# Half a spin's entropy on a two-channel charge Kondo island

A metallic island keeps two charge states, $N=0$ and $N=1$, with energy difference $\varepsilon$ set by a gate. Spinless electrons tunnel through two equal contacts. The charge state acts as an impurity spin $S=1/2$, an electron's position (lead or island) acts as its spin, and the contact number is the channel, so $K=2$.

**Predict first.** At $\varepsilon=0$ the decoupled island has entropy $k_B\ln2$. Will tunnelling reduce it to zero as $T\to0$?

## The smallest solvable model

Take the longitudinal exchange at its Emery–Kivelson value. The two-channel Hamiltonian then becomes quadratic, with a local fermion $d$ and $N=d^\dagger d$. Write $d=(a+ib)/2$, where $a$ and $b$ are Majorana operators with $a^2=b^2=1$. Then

$$N-\tfrac12=\tfrac{i}{2}ab .$$

Tunnelling couples $b$ alone to a continuum of Majorana modes. The other bath modes decouple from the island. Let the continuum give $b$ the constant retarded self-energy $-i\Gamma$, with the bandwidth sent to infinity and the level spacing sent to zero before $T\to0$.

**Pause.** Which local operator stays free at $\varepsilon=0$?

It is $a$: tunnelling leaves it out, and $\varepsilon$ is its one link to $b$. The inverse Green function of the pair $(a,b)$ is

$$G^{-1}(\omega)=\begin{pmatrix}\omega&-i\varepsilon\\ i\varepsilon&\omega+i\Gamma\end{pmatrix},\qquad \det G^{-1}=(\omega+i\lambda_+)(\omega+i\lambda_-),$$

$$\lambda_\pm=\frac{\Gamma}{2}\pm R,\qquad R=\sqrt{\frac{\Gamma^2}{4}-\varepsilon^2},\qquad 0\le\varepsilon<\frac{\Gamma}{2}.$$

The density of states added by the island, $\rho=-\pi^{-1}\,\mathrm{Im}\,\partial_\omega\ln\det G^{-1}$, is therefore a sum of two Lorentzians of unit weight, with half-widths $\lambda_+$ and $\lambda_-$. At $\varepsilon=0$ the second one is $\delta(\omega)$.

## From widths to entropy

Majorana energies come in pairs $\pm E$, so the impurity free energy carries a factor $1/2$:

$$F=-\frac{k_BT}{2}\int d\omega\,\rho(\omega)\ln\!\left[2\cosh\frac{\omega}{2k_BT}\right].$$

Split the logarithm into $|\omega|/(2k_BT)$, which gives a temperature-independent energy, and $\ln(1+e^{-|\omega|/k_BT})$. For one Lorentzian let $y=\lambda/(2\pi k_BT)$. Its thermal part is $-k_BT\,\phi(y)$, and Binet's formula gives

$$\phi(y)=\frac1\pi\int_0^\infty\!du\,\frac{y\ln(1+e^{-2\pi u})}{u^2+y^2}
=\tfrac12\ln2\pi+y\ln y-y-\ln\Gamma_E(\tfrac12+y),$$

where $\Gamma_E$ is Euler's gamma function. Since $y\propto1/T$, the entropy is $k_B(\phi-y\phi')$. With the digamma function $\psi$, each Lorentzian contributes $k_B\sigma(y)$:

$$\sigma(y)=\tfrac12\ln2\pi-y-\ln\Gamma_E(\tfrac12+y)+y\,\psi(\tfrac12+y),$$

$$\boxed{\frac{S_{\rm imp}}{k_B}=\sigma\!\left(\frac{\lambda_+}{2\pi k_BT}\right)+\sigma\!\left(\frac{\lambda_-}{2\pi k_BT}\right)}$$

**Predict the two limits of $\sigma$ before reading on.**

At $y=0$, $\Gamma_E(1/2)=\sqrt\pi$ gives $\sigma=\frac12\ln2$. For large $y$, Stirling's series gives $\sigma\simeq1/(12y)\to0$. Hence, at $\varepsilon=0$,

$$S_{\rm imp}(T\to0)=\tfrac12k_B\ln2=k_B\ln\sqrt2 .$$

The free Majorana $a$ supplies this half of the original entropy. At fixed $\varepsilon\neq0$ both widths are positive, and the entropy vanishes as $T\to0$.

## Numbers

Use an assumed width $\Gamma=$ 0.2 meV and a detuning $\varepsilon_1=$ 0.08 meV. The model keeps its two charge states and its infinite bandwidth at every temperature in the table.

| $T$ (K) | $S_{\rm imp}/k_B$ at $\varepsilon=0$ | $e^{S_{\rm imp}/k_B}$ at $\varepsilon=0$ | $S_{\rm imp}/k_B$ at $\varepsilon_1$ |
|---|---|---|---|
| 0.01 | 0.349 | 1.42 | 0.0141 |
| 1 | 0.505 | 1.66 | 0.463 |
| 100 | 0.689 | 1.99 | 0.689 |

For comparison, $\ln\sqrt2=$ 0.347 and $\sqrt2=$ 1.41.

## Reading the entropy from charge

**Pause.** Which derivative of the charge gives the change of entropy with gate energy?

From $dF=-S_{\rm imp}\,dT+(\langle N\rangle-\frac12)\,d\varepsilon$, equality of mixed derivatives gives

$$\left(\frac{\partial S_{\rm imp}}{\partial\varepsilon}\right)_T=-\left(\frac{\partial\langle N\rangle}{\partial T}\right)_\varepsilon .$$

Integration from the degeneracy point to $\varepsilon_1$ yields

$$S_{\rm imp}(T,0)=S_{\rm imp}(T,\varepsilon_1)+\int_0^{\varepsilon_1}\!d\varepsilon\,\frac{\partial\langle N\rangle}{\partial T}.$$

The charge follows from $\partial F/\partial\varepsilon$. For a large bandwidth $D$, the temperature-independent energy of one Lorentzian is $-(\lambda/2\pi)\ln(D/\lambda)$. Added to $-k_BT\phi$, it cancels the $\ln\lambda$ in $y\ln y$. The remaining terms linear in $\lambda$ depend on $\lambda_++\lambda_-=\Gamma$, which does not change with $\varepsilon$. What survives is $k_BT\sum_\pm\ln\Gamma_E(\frac12+y_\pm)$, with $y_\pm=\lambda_\pm/(2\pi k_BT)$, so

$$\langle N\rangle=\frac12-\frac{\varepsilon}{2\pi R}\left[\psi(\tfrac12+y_+)-\psi(\tfrac12+y_-)\right].$$

At $T=$ 0.01 K the charge integral is 0.335 $k_B$. The entropy left at $\varepsilon_1$ is 0.0141 $k_B$. Their sum is 0.349 $k_B$, the value at degeneracy. As $T\to0$ at fixed $\varepsilon_1$, the remainder vanishes and the charge integral itself tends to $\frac12k_B\ln2$.

## Comparison with the general statement

Consider an impurity spin $S$ coupled antiferromagnetically and equally to $K\ge2S$ channels, at zero field and with the level spacing sent to zero before $T$. The Affleck–Ludwig result is

$$S_{\rm imp}(T\to0)=k_B\ln g,\qquad g=\frac{\sin[\pi(2S+1)/(K+2)]}{\sin[\pi/(K+2)]}.$$

**Predict $g$ for the island.** Insert $S=1/2$ and $K=2$:

$$g=\frac{\sin(\pi/2)}{\sin(\pi/4)}=\sqrt2 .$$

This equals the model's result. Exchange anisotropy is irrelevant at the two-channel fixed point, so the Emery–Kivelson value of the coupling leads to the same $g$.

For $S=1/2$ the formula reduces to $g=2\cos[\pi/(K+2)]$. Three channels give the golden ratio, $(1+\sqrt5)/2=$ 1.62.

For large $K$ at fixed $S$, set $n=2S+1$ and $x=\pi/(K+2)$. Then $\ln(\sin nx/\sin x)=\ln n-(n^2-1)x^2/6+O(x^4)$. With $n^2-1=4S(S+1)$,

$$\ln g=\ln(2S+1)-\frac{2\pi^2S(S+1)}{3K^2}+O(K^{-3}).$$

The negative correction places the Kondo fixed point below the free spin, whose $g$ is $2S+1$.

## The direction of the flow

The $g$-theorem states that $g$ decreases along a unitary boundary flow between fixed points when the conformal bulk is unchanged.

**Last prediction.** Order the island's three fixed points by $g$.

$$2\;(\text{decoupled})\;>\;\sqrt2\;(\text{two-channel Kondo})\;>\;1\;(\text{detuned}).$$

The model also shows the decrease between these points. Its entropy is $\frac{k_B}{2}\int d\omega\,\rho(\omega)\,s(\omega/k_BT)$ with

$$s(x)=\ln\!\left(2\cosh\frac x2\right)-\frac x2\tanh\frac x2,\qquad s'(x)=-\frac{x}{4\cosh^2(x/2)} .$$

Thus $s$ falls as $|x|$ grows. Since $\rho\ge0$, cooling at fixed $\varepsilon$ cannot raise the impurity entropy. At $\varepsilon=0$ it falls from $k_B\ln2$ to $k_B\ln\sqrt2$; at fixed nonzero $\varepsilon<\Gamma/2$ it falls to zero.

Temperature $T$ is varied on a logarithmic scale, with $\Gamma=$ 0.2 meV held fixed and $S_{\rm imp}/k_B$ plotted for $\varepsilon=0$, 0.01 meV and 0.08 meV. On cooling, all three curves leave $\ln2$, but only the one at degeneracy settles at $\ln\sqrt2$. The curve with the smaller detuning lingers near that value before it falls towards zero, while the one with the larger detuning falls without such a plateau.

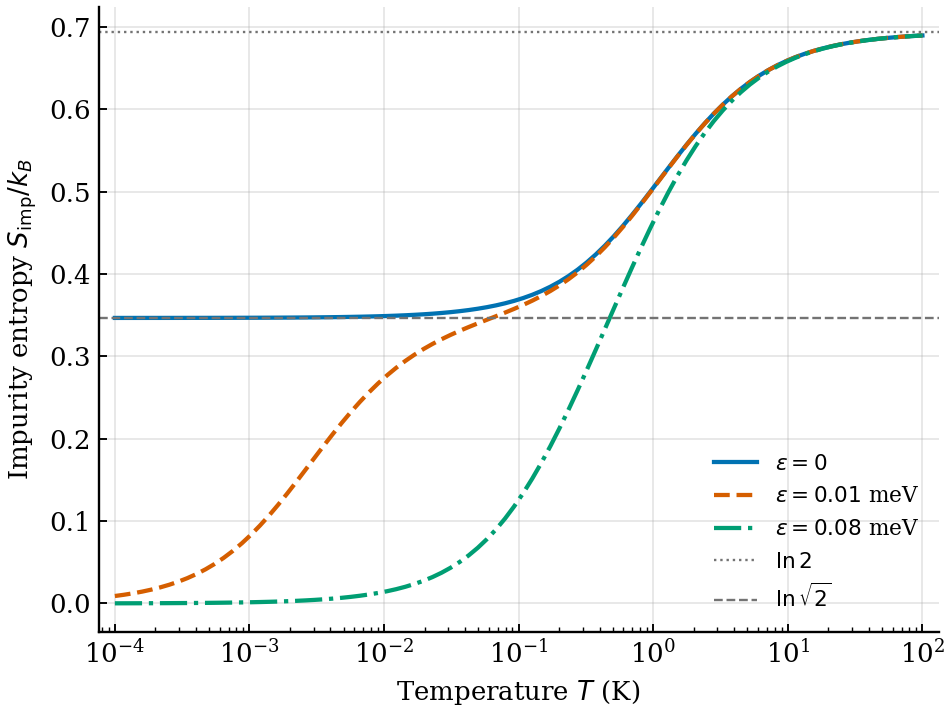

